# Fabry–Pérot phase and braiding jumps at a Laughlin edge with bulk–edge coupling

## Setting and conventions

A two-dimensional electron liquid at filling factor $\nu=1/m$, with $m$ an odd integer and $m\ge 3$, fills a channel with two constrictions. The region between the constrictions is the cell. A quasiparticle arriving along one edge is reflected into the opposite edge at the first constriction or at the second. The two paths differ by a closed loop around the cell, of area $A$.

The electron charge is $-e$ with $e>0$. Points of the plane are written $z=x+iy$. The magnetic field has magnitude $B$ and points into the plane, and loops are traversed clockwise, so that the flux through a loop is $+BA$. The flux quantum and the magnetic length are given by

$$\Phi_0=\frac he,\qquad \ell^2=\frac{\hbar}{eB}=\frac{\Phi_0}{2\pi B}.$$

The integer $N$ is the number of quasielectrons minus the number of quasiholes localized inside the loop.

The gates fix a reference contour of area $\bar A$ and a real number $q$, the number of electrons that would make the region inside this contour neutral. With the reduced flux $\phi=B\bar A/\Phi_0$, define

$$n_I=\frac{\nu B\,(A-\bar A)}{\Phi_0},\qquad n_L=\nu(\phi+N)-q. \tag{1}$$

Step 3 shows that $n_I$ is the excess electron number at the interfering edge and $n_L$ the excess electron number in the bulk of the cell.

## Premises

**P1. Liquid.** Without quasiparticles the electrons are in the Laughlin state

$$\Psi_m=\prod_{i<j}(z_i-z_j)^m\,\exp\Big(-\sum_j\frac{|z_j|^2}{4\ell^2}\Big).$$

A quasihole is created at $\eta$ by multiplying the state by $\prod_j(z_j-\eta)$. A quasielectron is the excitation that restores the uniform liquid when it is combined with a quasihole.

**P2. Screening.** The classical plasma whose Boltzmann weight is the squared modulus of the wave function screens completely. Its mean potential, written out in Step 1, is constant in the liquid outside small clouds around the quasiparticles. Adding a quasihole at $\eta$ changes the density by a cloud that is rotationally symmetric about $\eta$, and by a term at the outer boundary of the liquid that does not depend on $\eta$. The clouds are small compared with the cell, and those of the localized quasiparticles stay clear of the loop.

**P3. Interference.** Reflection is weak and the bias tends to zero, so that each of the two paths is counted once and there is no dynamical phase difference. The reflected signal is

$$\mathcal R=\left|r_1+r_2e^{i\theta}\right|^2=r_1^2+r_2^2+2r_1r_2\cos\theta ,$$

with positive constants $r_1$ and $r_2$. The phase $\theta$ is the geometric phase of a quasihole carried adiabatically around a contour that lies in the liquid and encloses the area $A$. A constant phase contributed by the constrictions is set to zero.

**P4. Energy.** The part of the energy that depends on $A$ and $N$ is

$$E=\tfrac12K_I\,n_I^2+K_{IL}\,n_In_L+\tfrac12K_L\,n_L^2 . \tag{2}$$

This form is positive definite, and $0\le K_{IL}\le K_I$. The three constants, $\bar A$ and $q$ do not depend on $B$.

**P5. Averaging.** The edge is open to the leads, and $n_I$ is a classical variable on the real line, in thermal equilibrium at temperature $T$. The number $N$ is either held fixed or takes all integer values with Boltzmann weights. The observed signal is the average $\langle\mathcal R\rangle$.

The results hold within these premises. They are written with the abbreviations

$$\kappa=\frac{K_{IL}}{K_I},\qquad K_*=K_L-\frac{K_{IL}^2}{K_I},\qquad \lambda=\nu(1-\kappa).$$

By P4, $0\le\kappa\le1$ and $K_*>0$. The device is called Coulomb-dominated here when $\kappa$ is close to 1.

## Results

**A. Phase at given area.** A quasihole has charge $e^*=\nu e$, and the interference phase is

$$\theta=2\pi\,\frac{e^*}{e}\,\frac{BA}{\Phi_0}+2\pi\nu N . \tag{3}$$

At fixed $A$ and $N$ the signal has the flux period $m\Phi_0$. At fixed $A$ and $B$, a unit increase of $N$ raises the phase by $2\pi\nu$. For $\nu=1/3$ the period is $3\Phi_0$ and the jump is $2\pi/3$.

**B. Coupled edge at fixed $N$.** When the area adjusts according to (2), the signal is

$$\langle\mathcal R\rangle=r_1^2+r_2^2+2r_1r_2\,D\cos\bar\theta,\qquad D=\exp\Big(-\frac{2\pi^2k_BT}{K_I}\Big), \tag{4}$$

with the mean phase

$$\bar\theta=2\pi\big[(1-\kappa)\,\nu\,(\phi+N)+\kappa q\big]. \tag{5}$$

The jump per unit increase of $N$ and, for $\kappa<1$, the period in the flux $B\bar A$ are

$$\Delta\bar\theta=2\pi\nu\Big(1-\frac{K_{IL}}{K_I}\Big),\qquad \Delta\Phi=\frac{m\,\Phi_0}{1-K_{IL}/K_I}. \tag{6}$$

The coupling thus reduces the jump and the slope $\partial\bar\theta/\partial\phi$ by the factor $1-\kappa$, and lengthens the period by the inverse factor.

**C. Equilibrated $N$.** Put $s=\phi-mq$ and $w=k_BT/(\nu^2K_*)$. If $N$ is in equilibrium, then

$$\langle e^{i\theta}\rangle=D\,e^{2\pi iq}\;\frac{\sum_p e^{-2\pi^2w(p-\lambda)^2}\,e^{2\pi ips}}{\sum_p e^{-2\pi^2wp^2}\,e^{2\pi ips}}, \tag{7}$$

where $p$ runs over all integers. The signal has the period $\Phi_0$ in the flux and the period 1 in $q$. For $T\to0$ the phase is a sawtooth in $\phi$, with one downward jump of size $2\pi\lambda$ per flux quantum. At $\kappa=1$ the signal depends neither on the flux nor on $N$.

**D. Capacitance model.** Let the edge and the bulk be two conductors with capacitances $C_I$ and $C_L$ to the gates and mutual capacitance $C_M$. Then

$$\kappa=\frac{C_M}{C_L+C_M},\qquad K_*=\frac{e^2}{C_L+C_M}. \tag{8}$$

A cell whose bulk is not screened by the gates, in the sense $C_L\ll C_M$, is Coulomb-dominated.

## Proof

### Step 1. Density and quasiparticle charge

For the state with one quasihole, P1 gives $|\Psi|^2=e^{-U}$ with

$$U=-2m\sum_{i<j}\ln|z_i-z_j|-2\sum_j\ln|z_j-\eta|+\sum_j\frac{|z_j|^2}{2\ell^2}.$$

The mean potential on one particle follows when the other particles are replaced by the mean electron density $\rho$:

$$V(z)=-2m\int\rho(z')\ln|z-z'|\,d^2z'-2\ln|z-\eta|+\frac{|z|^2}{2\ell^2}.$$

In two dimensions $\nabla^2\ln|z|=2\pi\delta^2(z)$ and $\nabla^2|z|^2=4$, so

$$\nabla^2V=-4\pi m\,\rho(z)-4\pi\,\delta^2(z-\eta)+\frac{2}{\ell^2}. \tag{9}$$

Outside the cloud $V$ is constant by P2. The left side of (9) vanishes there, and the density is

$$\rho_0=\frac{1}{2\pi m\ell^2}=\frac{\nu B}{\Phi_0}.$$

Now integrate (9) over a disc that contains the cloud. By Gauss's theorem the left side becomes the flux of $\nabla V$ through the rim, which is zero. On the right side the term $2/\ell^2$ cancels the contribution of $\rho_0$, which leaves

$$0=-4\pi m\int(\rho-\rho_0)\,d^2z-4\pi,\qquad\text{so}\qquad\int(\rho-\rho_0)\,d^2z=-\nu .$$

A quasihole is therefore a deficit of $\nu$ electrons and carries the charge $e^*=\nu e$. By P1 and charge conservation a quasielectron is an excess of $\nu$ electrons. The mean number of electrons inside a loop of area $A$ that encloses the net quasiparticle number $N$ is

$$Q=\frac{\nu BA}{\Phi_0}+\nu N. \tag{10}$$

### Step 2. The geometric phase counts the enclosed electrons

Let $\Psi_0$ be the state that contains the localized quasiparticles, and let $\rho_{\rm loc}(z)$ be its density. Add the travelling quasihole at $\eta$:

$$F=\prod_j(z_j-\eta)\,\Psi_0,\qquad \Psi=\frac{F}{\sqrt Z},\qquad Z=\langle F|F\rangle .$$

Berry's phase for an adiabatic circuit of $\eta$ is $\theta=i\oint\langle\Psi|d\Psi\rangle$. Since $dZ=2\,\mathrm{Re}\langle F|dF\rangle$, the normalization removes the real part of the overlap:

$$\langle\Psi|d\Psi\rangle=\frac{\langle F|dF\rangle}{Z}-\frac{dZ}{2Z}=i\,\frac{\mathrm{Im}\langle F|dF\rangle}{Z}.$$

The function $F$ is a polynomial in $\eta$, with

$$dF=F\sum_j\frac{d\eta}{\eta-z_j}.$$

The sum is a one-body operator, so its expectation value is an integral over the density $\rho_\eta$ of the state $\Psi$. Hence

$$\theta=-\,\mathrm{Im}\oint d\eta\int\frac{\rho_\eta(z)}{\eta-z}\,d^2z. \tag{11}$$

By P2 the density $\rho_\eta$ is the sum of three parts: the cloud of the travelling quasihole, the boundary term, and $\rho_{\rm loc}$.

For the cloud, write $z-\eta=re^{i\chi}$. Its density does not depend on $\chi$, and the kernel is $-e^{-i\chi}/r$. The integral over $\chi$ vanishes, so the cloud contributes nothing.

The other two parts do not depend on $\eta$, and the contour integral can be done first. For a clockwise loop the residue theorem gives

$$\oint\frac{d\eta}{\eta-z}=\begin{cases}-2\pi i,& z\text{ inside the loop},\\ 0,& z\text{ outside the loop}.\end{cases}$$

The boundary term lies outside the loop and drops out. What remains of (11) is

$$\theta=2\pi\int_{\rm inside}\rho_{\rm loc}(z)\,d^2z=2\pi Q. \tag{12}$$

Inserting (10) gives (3).

The first term of (3) equals $e^*BA/\hbar$, the Aharonov–Bohm phase of the charge $e^*$. It advances by $2\pi$ when $BA$ grows by $\Phi_0/\nu=m\Phi_0$. The second term depends neither on the shape nor on the area of the loop. It is the braiding phase, $+2\pi\nu$ for each encircled quasielectron and $-2\pi\nu$ for each encircled quasihole. This proves result A.

### Step 3. The phase in terms of the excess charges

By (10), the liquid inside the reference contour holds $\nu(\phi+N)$ electrons. This exceeds the neutral number $q$ by $n_L$. Moving the edge from the area $\bar A$ to the area $A$ adds $\rho_0(A-\bar A)=n_I$ electrons. These are the two quantities defined in (1), and their sum is $Q-q$. Equation (12) becomes

$$\theta=2\pi\,(q+n_I+n_L). \tag{13}$$

At given $\phi$, $q$ and $N$ the number $n_L$ is fixed, while $n_I$ is free to adjust.

### Step 4. Relaxation of the edge

Completing the square in (2) gives

$$E=\tfrac12K_I\,(n_I+\kappa n_L)^2+\tfrac12K_*\,n_L^2. \tag{14}$$

Put $\xi=n_I+\kappa n_L$. By P5, $\xi$ is a Gaussian variable with mean zero and variance $k_BT/K_I$, whatever the value of $N$. The mean edge charge is therefore $\langle n_I\rangle=-\kappa n_L$: the edge compensates the fraction $\kappa$ of the excess charge in the bulk. Equation (13) splits into a mean and a fluctuation,

$$\theta=\bar\theta+2\pi\xi,\qquad \bar\theta=2\pi\big[q+(1-\kappa)\,n_L\big]. \tag{15}$$

Substituting $n_L=\nu(\phi+N)-q$ in $\bar\theta$ gives (5).

The fluctuation is averaged with the Gaussian integral

$$\int_{-\infty}^{\infty}e^{-u^2/2\sigma^2+iku}\,du=\sqrt{2\pi\sigma^2}\;e^{-k^2\sigma^2/2}. \tag{16}$$

With $k=2\pi$ and $\sigma^2=k_BT/K_I$ it yields $\langle e^{2\pi i\xi}\rangle=D$. At fixed $N$, therefore, $\langle e^{i\theta}\rangle=De^{i\bar\theta}$. The real part of this relation, inserted in P3, is (4). The factor $D$ is real and positive, so the thermal motion of the edge lowers the amplitude of the oscillation without shifting its phase.

### Step 5. Jump and period

In (5) the variables $\phi$ and $N$ occur in the combination $\phi+N$. At fixed $q$ it follows that

$$\bar\theta(N+1)-\bar\theta(N)=\frac{\partial\bar\theta}{\partial\phi}=2\pi\nu(1-\kappa)=2\pi\lambda .$$

The first expression is the jump in (6). For $\kappa<1$ the phase advances by $2\pi$ when $\phi$ grows by $1/\lambda=m/(1-\kappa)$, which is the period in (6). This proves result B.

The reduction of the jump can be traced to the two terms of (3). Adding a quasielectron at fixed $B$ raises $n_L$ by $\nu$ and so lowers $\langle n_I\rangle$ by $\kappa\nu$. By (1) the mean area changes by

$$\Delta A=-\kappa\,\frac{\Phi_0}{B}. \tag{17}$$

The Aharonov–Bohm term then changes by $2\pi\nu B\,\Delta A/\Phi_0=-2\pi\nu\kappa$, while the braiding term changes by $2\pi\nu$. The jump (6) is the sum of the full braiding phase and the Aharonov–Bohm phase lost with the area.

### Step 6. Equilibrated quasiparticle number

Put $u=N+s$, so that $n_L=\nu u$. By (15) the mean phase at given $N$ is

$$\bar\theta=2\pi q+2\pi\lambda u. \tag{18}$$

The integral over $\xi$ of the Boltzmann factor of (14) is the same for every $N$. The probability of $N$ is therefore

$$P_N\propto\exp\Big(-\frac{K_*\nu^2u^2}{2k_BT}\Big)=e^{-u^2/2w}.$$

Averaging $De^{i\bar\theta}$ with these weights gives

$$\langle e^{i\theta}\rangle=D\,e^{2\pi iq}\,\frac{S(\lambda)}{S(0)},\qquad S(\lambda)=\sum_N e^{-(N+s)^2/2w+2\pi i\lambda(N+s)}. \tag{19}$$

Poisson's summation formula, valid for a smooth and rapidly decreasing function $f$, reads

$$\sum_Nf(N+s)=\sum_pe^{2\pi ips}\int_{-\infty}^{\infty} f(u)\,e^{-2\pi ipu}\,du .$$

The integral is (16) with $\sigma^2=w$ and $k=2\pi(\lambda-p)$, so

$$S(\lambda)=\sqrt{2\pi w}\,\sum_pe^{-2\pi^2w(p-\lambda)^2}\,e^{2\pi ips}.$$

The prefactor cancels in the ratio (19), which gives (7).

A unit increase of $\phi$ raises $s$ by 1. A unit increase of $q$ lowers $s$ by the integer $m$ and leaves $e^{2\pi iq}$ unchanged. Both operations leave (7) invariant, which proves the two periods. Three limits follow.

**Low temperature.** For $w\to0$ the weight concentrates on the integer $N$ closest to $-s$, so that $|u|\le1/2$. As $\phi$ grows at fixed $q$, the phase (18) rises with slope $2\pi\lambda$ until $u$ reaches $1/2$. There $N$ drops by one and the phase drops by $2\pi\lambda$. The phase is thus a sawtooth confined to

$$|\bar\theta-2\pi q|\le\pi\lambda. \tag{20}$$

At nonzero temperature the two states that compete at a step have the probability ratio

$$\frac{P_{N-1}}{P_N}=\exp\Big(\frac{u^2-(u-1)^2}{2w}\Big)=\exp\Big(\frac{u-1/2}{w}\Big),$$

so $w$ is the width of the step in units of the flux quantum.

**High temperature.** Relative to the term $p=0$, a term of the numerator of (7) has the modulus $e^{-2\pi^2wp(p-2\lambda)}$. Since $0\le\lambda\le1/3$, the product $p(p-2\lambda)$ is positive for every integer $p\ne0$. The same holds in the denominator, where $\lambda$ is replaced by zero. For $w\to\infty$ the terms $p=0$ dominate, and

$$\langle e^{i\theta}\rangle\simeq D\,e^{-2\pi^2w\lambda^2}\,e^{2\pi iq}.$$

This leading term oscillates with $q$ and does not depend on the flux.

**Full compensation.** At $\kappa=1$ one has $\lambda=0$, and the two sums in (7) coincide. Then $\langle e^{i\theta}\rangle=De^{2\pi iq}$ at every temperature. Equations (4) and (5) give the same value for every fixed $N$. This completes the proof of result C.

### Step 7. The constants from capacitances

The excess charges $-en_I$ and $-en_L$ are related to the potentials of the two conductors by the capacitance matrix

$$\mathsf C=\begin{pmatrix}C_I+C_M&-C_M\\-C_M&C_L+C_M\end{pmatrix},\qquad \det\mathsf C=C_IC_L+C_M(C_I+C_L).$$

Their electrostatic energy is $\tfrac12e^2\,\mathbf n^{\mathsf T}\mathsf C^{-1}\mathbf n$ with $\mathbf n=(n_I,n_L)^{\mathsf T}$. Inverting the matrix and comparing with (2) gives

$$K_I=\frac{e^2(C_L+C_M)}{\det\mathsf C},\qquad K_{IL}=\frac{e^2C_M}{\det\mathsf C},\qquad K_L=\frac{e^2(C_I+C_M)}{\det\mathsf C}. \tag{21}$$

For positive capacitances these constants satisfy the inequalities of P4. The ratio of the second to the first is $\kappa=C_M/(C_L+C_M)$. Further, $K_IK_L-K_{IL}^2=e^4/\det\mathsf C$, and division by $K_I$ gives $K_*=e^2/(C_L+C_M)$. These are the formulas (8). The reduction factor is

$$1-\kappa=\frac{C_L}{C_L+C_M},$$

which tends to zero with $C_L/C_M$. This proves result D.

## Numerical illustration: an unscreened, Coulomb-dominated cell

Take $\nu=1/3$ at $B$ = 9 T and $T$ = 20 mK. The model cell has the assumed area $\bar A$ = 1 μm² and the assumed capacitances $C_I$ = 0.2 fF, $C_L$ = 0.02 fF and $C_M$ = 0.18 fF. The values below are those of this model.

**Energy constants.** Equation (21) gives $K_I$ = 0.735 meV, $K_{IL}$ = 0.661 meV and $K_L$ = 1.40 meV. By (8), $\kappa$ = 0.900 and $K_*$ = 0.801 meV. The reduction factor is $1-\kappa$ = 0.100, and the thermal factor in (4) is $D$ = 0.955.

**Fixed $N$.** One flux quantum through the reference area corresponds to a field interval $\Phi_0/\bar A$ = 4.14 mT. For a rigid edge, result A gives a field period of 12.4 mT and a jump of 120°. With the coupling, (6) lengthens the period to 124 mT and reduces the jump to 12°. By (17), each added quasielectron shrinks the loop by 414 nm². This removes 108° of Aharonov–Bohm phase from the braiding phase of 120°.

**Equilibrated $N$.** At fixed $q$, the most probable $N$ drops by one each time the field rises by 4.14 mT. The steps have the width $w$ = 0.0194, or 0.0801 mT in field. The table lists the phase $\arg\langle e^{i\theta}\rangle-2\pi q$ on the approach to the step at $s=1/2$. The second column is the low-temperature value $2\pi\lambda s$ from (18), and the last two columns follow from (7).

| $s$ | Phase for $T\to0$ (degrees) | Phase at 20 mK (degrees) | Modulus of $\langle e^{i\theta}\rangle$ |
|---|---|---|---|
| 0.25 | 3.00 | 3.00 | 0.955 |
| 0.4 | 4.80 | 4.73 | 0.955 |
| 0.45 | 5.40 | 4.56 | 0.953 |
| 0.49 | 5.88 | 1.40 | 0.950 |

At all four points the modulus is within one percent of $D$. By (20), a field sweep at fixed $q$ and $T\to0$ moves the phase by no more than 6° to either side of $2\pi q$. A unit increase of $q$ at fixed flux advances it by a full turn, made up of a smooth part $2\pi\kappa$ = 324° and three jumps of 12° each.

The plot below shows the phase against $s$ at fixed $q$ for this cell, with $\nu=1/3$ and $\kappa$ = 0.900. At fixed $N$ the phase rises steadily by 12° per flux quantum, whereas for equilibrated $N$ and $T\to0$ it falls back by the same amount at $s=\pm1/2$ and forms a sawtooth. By (7), the steps are rounded at 20 mK, and at 100 mK only a weaker, smooth oscillation remains.

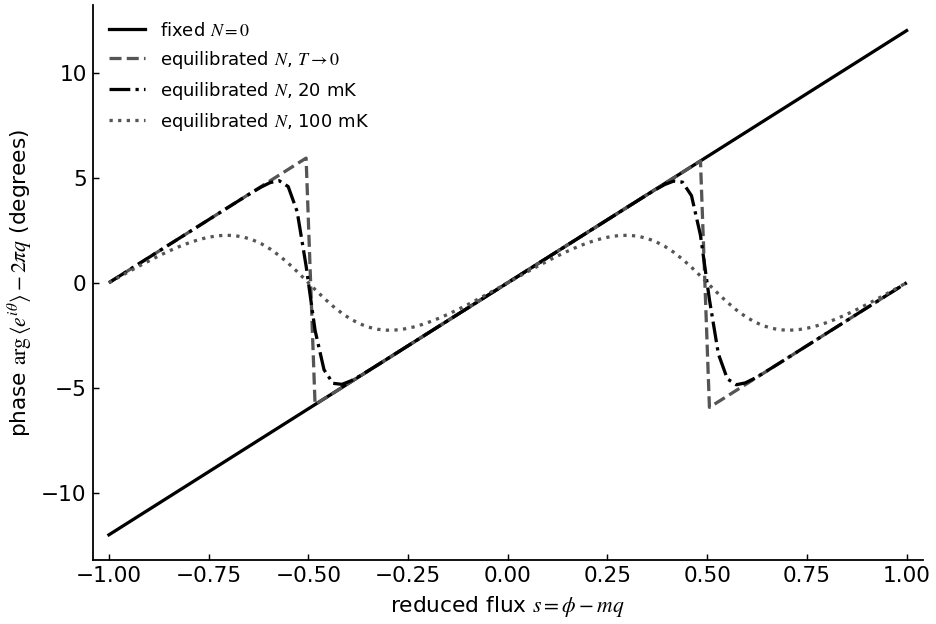

